# Neck strength with an off-centre crystal weight: comments on limits and scaling

A round neck of diameter $d$ carries a weight $W$ whose vertical line of action passes at a distance $e\ge 0$ from the centre of the section. Its largest tensile stress and its allowed weight are

$$\sigma_{\max}=\frac{4W}{\pi d^2}\left(1+\frac{8e}{d}\right),\qquad W_a=\frac{\pi d^2\sigma_f}{4\,(1+8e/d)} .$$

Here $\sigma_f$ is the tensile stress at which the neck is taken to fail. Tension is positive, and $\sigma_0=4W/(\pi d^2)$ denotes the mean stress.

**At "carries a weight $W$".** $W$ is the vertical force transmitted through the section. For a crystal of mass $m$ at rest and clear of the melt, with a weightless neck, $W=mg$. These premises hold throughout.

**At "largest tensile stress".** The neck is a homogeneous, linearly elastic rod, and the stress is linear across the section. Let $x$ point from the centre towards the line of action, and write $\sigma=a+bx$. Force and moment balance require

$$\int\sigma\,dA=W,\qquad \int\sigma x\,dA=We .$$

Since $\int x\,dA=0$ and $I=\int x^2dA=\pi d^4/64$, the coefficients are $a=4W/(\pi d^2)$ and $b=We/I$. Hence

$$\sigma(x)=\sigma_0\left(1+\frac{16ex}{d^2}\right).$$

At $x=d/2$ this gives the stated maximum, on the side nearest the line of action. At $x=-d/2$ it gives $\sigma_{\min}=\sigma_0(1-8e/d)$.

## Dimensional analysis

**At the factor in brackets.** The quantities $\sigma_{\max},W,d,e$ contain two independent dimensions, force and length. Two groups remain:

$$\frac{\sigma_{\max}d^2}{W}=F\!\left(\frac ed\right).$$

A force at distance $e$ is equivalent to a central force $W$ plus a moment $We$. By superposition $F$ is therefore affine in $e/d$. Dimensions and superposition leave two numbers open, and the balance integrals fix them:

$$F(s)=\frac4\pi+\frac{32}{\pi}s .$$

**At the missing elastic modulus.** With $e$ prescribed, the two balance equations determine $a$ and $b$, so no modulus enters. A modulus does enter when $e$ must be found from the unloaded shape; the comments on the flexible neck treat that case.

## The offset, from small to large

**At $e\ll d$.** The stress has the correction $8e/d$ and no higher powers. The allowed weight has a full series. With $W_0=\pi d^2\sigma_f/4$,

$$\frac{W_a}{W_0}=1-\frac{8e}{d}+\frac{64e^2}{d^2}-\dots,\qquad e<\frac d8 .$$

The loss of strength starts in first order, with a coefficient of 8.

**At $e\gg d$.** Taking $8e/d$ out of the denominator gives

$$W_a=\frac{\pi d^3\sigma_f}{32e}\left(1-\frac{d}{8e}+\dots\right),\qquad e>\frac d8 .$$

The leading term is the strength in pure bending. The mean tension supplies the correction.

**At the crossover.** The two leading terms, $W_0$ and $\pi d^3\sigma_f/(32e)$, are equal at $e=d/8$. Three things coincide there:

- the bending stress equals the mean stress;
- the allowed weight is half of $W_0$;
- the stress on the far side is zero.

For $e>d/8$ the far side is in compression. The compressive peak $\sigma_0(8e/d-1)$ is smaller than the tensile peak by $2\sigma_0$, so a neck whose compressive strength is at least $\sigma_f$ reaches its tensile limit first.

## The diameter, from thin to thick

**At "$d^2$".** The allowed weight is proportional to $d^2$ when $e/d$ is fixed. When $e$ itself is fixed, the local exponent is

$$\frac{d\ln W_a}{d\ln d}=2+\frac{8e}{d+8e}.$$

It falls from 3 for $d\ll 8e$ to 2 for $d\gg 8e$, and equals $5/2$ at $d=8e$.

**At the inverse question: which diameter carries a given $W$?** Let $d_0=\sqrt{4W/(\pi\sigma_f)}$ be the diameter required without offset. Setting $\sigma_{\max}=\sigma_f$ gives

$$d^3-d_0^2\,d-8e\,d_0^2=0 .$$

For $e>0$ the coefficients change sign once, so by Descartes' rule there is one positive root. Put $d=d_0(1+\delta)$. The equation becomes

$$2\delta+3\delta^2+\delta^3=\frac{8e}{d_0}.$$

Solving it order by order for small $e$ gives

$$d=d_0+4e-\frac{24e^2}{d_0}+\dots$$

To first order, each unit of offset costs four units of diameter. For large $e$ the cubic term balances the constant, and one further step gives

$$d=d_\infty+\frac{d_0^2}{3d_\infty}+\dots,\qquad d_\infty=2\,(e\,d_0^2)^{1/3}.$$

The leading forms $d_0$ and $d_\infty$ meet at $e=d_0/8$. The required diameter there is 1.32 $d_0$, from the root of $y^3=y+1$ with $y=d/d_0$.

**At larger ingots.** Let all ingot lengths grow by a factor $\lambda$ at constant density, with $\sigma_f$ fixed. Then $W\propto\lambda^3$ and $d_0\propto\lambda^{3/2}$. If the offset grows as $\lambda$, the ratio $e/d_0$ falls as $\lambda^{-1/2}$. A neck redesigned in this way moves towards the centred regime. If the neck diameter grows as $\lambda$ instead, $e/d$ stays fixed and $\sigma_{\max}$ grows as $\lambda$.

## The load, from light to heavy

**At "allowed".** For a given neck and weight, the largest permitted offset is

$$e_{\max}=\frac d8\left(\frac{W_0}{W}-1\right),\qquad W\le W_0 .$$

For $W\ll W_0$ it is $dW_0/(8W)$, with the relative correction $-W/W_0$. For $W=W_0(1-\eta)$ and small $\eta$ it is $d\eta/8$, with the relative correction $+\eta$. At $W=W_0/2$ the permitted offset is $d/8$, the crossover found above.

## Numbers for the neck and ingot

**At the centred case.** A silicon neck of diameter 3 mm holds an ingot of 100 kg, with $g=$ 9.80665 m/s². The weight is 981 N. With no offset the stress is uniform:

$$\sigma_0=\frac{4W}{\pi d^2}=139\ \text{MPa}.$$

For an assumed failure stress of 200 MPa, the model neck has these limits:

- mass at failure without offset: 144 kg;
- diameter required without offset: 2.50 mm;
- permitted offset at the given mass: 0.166 mm;
- crossover offset $d/8$: 0.375 mm.

**At the cost of an offset.** The next table treats $e$ as the distance in the loaded state. Stresses belong to the given diameter and mass. The last column is the diameter that would carry the given mass at the assumed failure stress.

| $e$ (mm) | $\sigma_{\max}$ (MPa) | $\sigma_{\min}$ (MPa) | Mass at failure (kg) | Required $d$ (mm) |
|---:|---:|---:|---:|---:|
| 0 | 139 | 139 | 144 | 2.50 |
| 0.1 | 176 | 102 | 114 | 2.83 |
| 0.375 | 277 | 0 | 72.1 | 3.42 |
| 3 | 1250 | −971 | 16.0 | 5.70 |

An entry for $\sigma_{\max}$ above the assumed failure stress is the linear elastic demand, and the model neck fails before reaching it.

## The flexible neck: which offset is $e$?

**At "line of action".** Let $e_0$ be the distance of the crystal's centre of mass from the neck axis before loading. Bending lets the crystal swing, so the loaded distance $e$ differs from $e_0$. Take a uniform neck of length $L$, clamped vertically at its upper end. The crystal is rigid, with its centre of mass at depth $h$ below the neck. Slopes are small and shear deformation is left out. The linear stress distribution is used up to both ends of the neck.

Let $z$ run downwards from the clamp, $y(z)$ be the deflection towards the weight's side, and $u(z)$ the horizontal distance from the section to the line of action. The moment $Wu$ bends the lower end away from that side:

$$EI\,y''=-Wu .$$

The line of action has a fixed horizontal position, so $u'=-y'$ and

$$u''=k^2u,\qquad k^2=\frac{W}{EI},\qquad k=\frac4d\sqrt{\frac{\sigma_0}{E}} .$$

The clamp requires $u'(0)=0$. At the lower end, rotation shifts the centre of mass by $hy'(L)$, so $u(L)=e_0-hu'(L)$. The solution is

$$u(z)=\frac{e_0\cosh kz}{\cosh kL+hk\sinh kL},\qquad e=u(L)=\frac{e_0}{1+hk\tanh kL}.$$

Because $\cosh kz$ increases with $z$, the largest bending stress lies at the lower end, and this $e$ belongs in the strength formula.

**At the sign of the relief.** Potential energy gives an independent derivation. With $p=y'$, its part that depends on the shape is

$$V=\frac{EI}{2}\int_0^L p'^2dz+\frac W2\int_0^L p^2dz+\frac{Wh}{2}p(L)^2+We_0\,p(L).$$

The second and third terms are the rise of the crystal caused by tilting. The last is the rise or fall caused by its lateral offset. Minimising $V$ with $p(0)=0$ gives $p''=k^2p$ and $p'(L)=-k^2[e_0+hp(L)]$, the same boundary problem. The minimum has $p(L)<0$, so the weight reduces its own lever arm.

**At the dimensional analysis, once more.** The new inputs $E,L,h$ add three groups:

$$\frac{\sigma_{\max}d^2}{W}=G\!\left(\frac{e_0}{d},\frac Ld,\frac hd,\frac{W}{Ed^2}\right).$$

The stress is still affine in $e_0$, but its bending part is no longer proportional to $W$.

**At the load regimes.** The bending stress at the lower end is

$$\sigma_b=\frac{8\sigma_0e_0}{d\,(1+hk\tanh kL)} .$$

For $h\gg L$ there are three ranges:

| Load | Leading $\sigma_b$ | Power of $W$ | Power of $d$ |
|---|---|---:|---:|
| $W\ll EI/(hL)$ | $32We_0/(\pi d^3)$ | 1 | $-3$ |
| $EI/(hL)\ll W\ll EI/L^2$ | $Ed\,e_0/(2hL)$ | 0 | 1 |
| $W\gg EI/L^2$ | $2(e_0/h)\sqrt{E\sigma_0}$ | $1/2$ | $-1$ |

In the first range $\tanh kL\approx kL$, and the relative correction is $-WhL/(EI)$. In the second, the crystal hangs almost plumb. The neck turns through the angle $e_0/h$ over the length $L$, which fixes its curvature and hence its stress. The relative corrections are

$$+\frac{k^2L^2}{3}-\frac{1}{hLk^2}.$$

They come from $kL/\tanh kL=1+k^2L^2/3+\dots$ and from the 1 in the denominator of $\sigma_b$. In the third range the bend is confined to a length $1/k$ at the lower end, and the relative corrections are $+2e^{-2kL}-1/(hk)$.

**At the two crossovers.** The lever arm is halved when $hk\tanh kL=1$. Expanding in $L/h$ gives

$$W_1=\frac{EI}{hL}\left(1+\frac{L}{3h}+\dots\right).$$

The second and third leading forms meet at $kL=1$, so $W_2=EI/L^2$. The middle range spans a factor of about $h/L$ in load.

**At the modulus $E$.** Let the neck axis be $[001]$ in a cubic crystal. With free sides, the lateral strain is $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Hooke's law then gives

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) give $E=$ 130 GPa. The model neck uses this value along its whole length.

**At the numbers for flexibility.** Assume $L=$ 100 mm and $h=$ 700 mm. For the given diameter and mass:

- bending length $1/k$: 23.0 mm;
- $kL=$ 4.36 and $hk=$ 30.5;
- mass at the first crossover: 0.790 kg;
- mass at the second crossover: 5.27 kg;
- lever-arm reduction $e_0/e$: 31.5.

The ingot lies above both crossovers. An unloaded offset of 3 mm becomes a loaded offset of 0.0953 mm. The maximum stress is then 174 MPa, below the assumed failure stress. Inserting $e_0$ directly for $e$ would give 1250 MPa.

The bending part is 35.3 MPa, while the leading form $2(e_0/h)\sqrt{E\sigma_0}$ gives 36.4 MPa. The permitted unloaded offset is 5.21 mm. At that limit the slope at the lower end is 0.00721, below one hundredth, in keeping with the small-slope premise.

The full bending stress $\sigma_b$ is compared with its three leading forms as the crystal mass varies, with $d=$ 3 mm, $L=$ 100 mm, $h=$ 700 mm and $e_0=$ 3 mm held fixed. It follows the light-load form at small masses and approaches the heavy-load form at large ones. Between the two crossovers it keeps rising and only crosses the constant middle form, because $h$ is not large enough compared with $L$ for a plateau to develop.

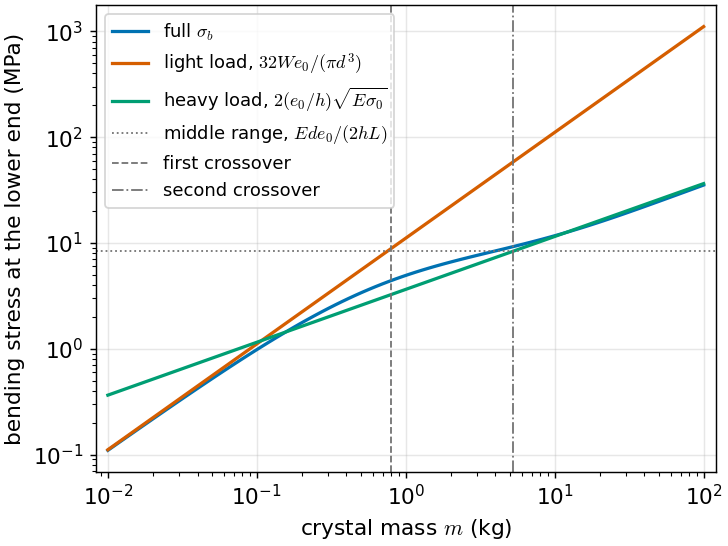

**At a pivot in place of the clamp.** If the upper end turns freely about a fixed pivot, the moment vanishes there and $u(0)=0$. Then $u\propto\sinh kz$, and

$$e=\frac{e_0}{1+hk\coth kL}.$$

For $kL\to0$ this becomes $e_0L/(L+h)$, the lever arm of a rigid pendulum. For $kL\gg1$ both supports give $e_0/(1+hk)$. With the numbers above, the clamped lever arm exceeds the pivoted one by 0.064 percent.

**At "no offset".** With $e_0=0$, both supports give $u=0$ along the whole neck. The neck stays straight, and its stress is the 139 MPa found at the start, independent of $E$, $L$ and $h$.